**Problem.** Si$_{1-x}$Ge$_x$ grows from SiH$_2$Cl$_2$ and GeH$_4$ with excess HCl in H$_2$ at 700 °C and 20 Torr. Show where the ideal-alloy assumption enters the equilibrium mass balance, derive the first correction, and evaluate it.

**1. Where ideality enters**

Take ideal gases, a constant total molar flow, and fixed $p_{\rm HCl}$ and $p_{\rm H_2}$. The gas equilibrates with an unstrained surface that has the composition being deposited. Let $S$ and $G$ be the Si and Ge feed pressures, and $S_0$ and $G_0$ the total Si and Ge pressures over the pure solids.

Each Si or Ge gas species is taken to be monomeric, so by mass action its pressure is proportional to that element's activity in the solid. With activity coefficients $\gamma$ referred to the pure solids, the deposited amounts, expressed as pressures, are

$$\Delta_{\rm Si}=S-(1-x)\gamma_{\rm Si}S_0,\qquad \Delta_{\rm Ge}=G-x\gamma_{\rm Ge}G_0 .$$

Growth requires both to be positive. The balance $x\Delta_{\rm Si}=(1-x)\Delta_{\rm Ge}$ becomes

$$f\equiv x(S+G)-G-x(1-x)(\gamma_{\rm Si}S_0-\gamma_{\rm Ge}G_0)=0. \tag{1}$$

Ideality enters here, as $\gamma_{\rm Si}=\gamma_{\rm Ge}=1$, and gives

$$(S_0-G_0)x^2+bx-G=0,\qquad b=G+S-S_0+G_0 .$$

Since $f(0)=-G<0$ and $f(1)=S>0$, one root lies between 0 and 1:

$$x_0=\frac{2G}{b+D},\qquad D=\sqrt{b^2+4(S_0-G_0)G}.$$

The slope there is $\partial f/\partial x=D$.

**2. First correction**

Replace the ideal alloy by a regular solution with excess Gibbs energy $g=\Omega x(1-x)$ per atom. The excess chemical potentials are $g-xg'$ for Si and $g+(1-x)g'$ for Ge. With $w=\Omega/k_BT$,

$$\ln\gamma_{\rm Si}=wx^2,\qquad \ln\gamma_{\rm Ge}=w(1-x)^2 .$$

At $w=0$, Eq. (1) then has

$$\frac{\partial f}{\partial w}=-x(1-x)\left[S_0x^2-G_0(1-x)^2\right].$$

Setting $D\,\delta x+w\,\partial f/\partial w=0$ gives, to first order in $w$,

$$\boxed{\delta x=\frac{w\,x_0(1-x_0)}{D}\left[S_0x_0^2-G_0(1-x_0)^2\right]} \tag{2}$$

For $\Omega>0$ both elements are retained more strongly in the gas. The Si term enriches the film in Ge, and the Ge term depletes it. They cancel at

$$x_*=\frac{\sqrt{G_0}}{\sqrt{S_0}+\sqrt{G_0}},$$

and $\delta x$ is negative for $x_0<x_*$.

**3. Size of the correction**

Assume a model with $S=$ 0.1 Torr, $G=$ 0.01 Torr, $S_0=$ 0.05 Torr, $G_0=$ 0.005 Torr and $\Omega=$ 40 meV. The total pressure and the HCl excess enter through $S_0$ and $G_0$. The following results belong to this model.

Here $w=$ 0.477, $D=$ 0.0776 Torr and $x_*=$ 0.240.

| Treatment | $x$ | Shift from $x_0$ |
|---|---|---|
| Ideal alloy | 0.1402 | 0 |
| First order, Eq. (2) | 0.1382 | -0.0020 |
| Numerical root of Eq. (1) | 0.1377 | -0.0026 |

At the numerical root $\Delta_{\rm Si}=$ 0.0565 Torr and $\Delta_{\rm Ge}=$ 0.00902 Torr, so the film grows.

Equation (2) captures 78% of the shift. Most of the remainder comes from linearising the exponentials: keeping them in $\delta x\approx-f(x_0)/D$ gives -0.0026.

Although $\gamma_{\rm Ge}(x_0)=$ 1.42, this factor multiplies a term that holds just 7.0% of the Ge feed in the ideal balance. Dropping ideality therefore lowers the Ge fraction by 1.4% of its value at first order, and by 1.8% in the numerical solution.

The shift changes sign as the Ge feed rises: non-ideality depletes Ge-poor films of Ge and enriches Ge-rich ones. The curves show Eq. (2) and the numerical root of Eq. (1) against $G$, at fixed $S=$ 0.1 Torr, $S_0=$ 0.05 Torr, $G_0=$ 0.005 Torr and $w=$ 0.477. The first-order shift vanishes at $G=$ 0.021 Torr, where $x_0=x_*$, and the numerical shift crosses zero at a slightly higher feed.

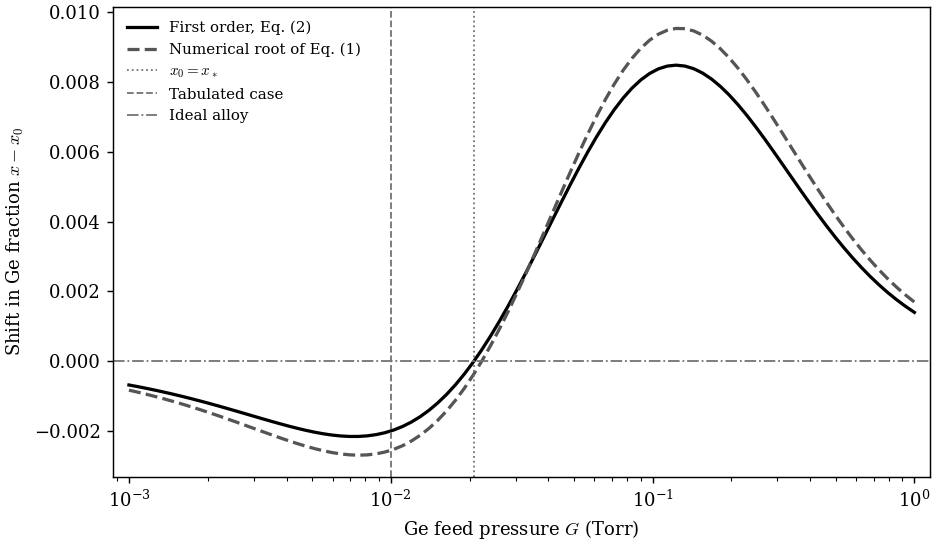

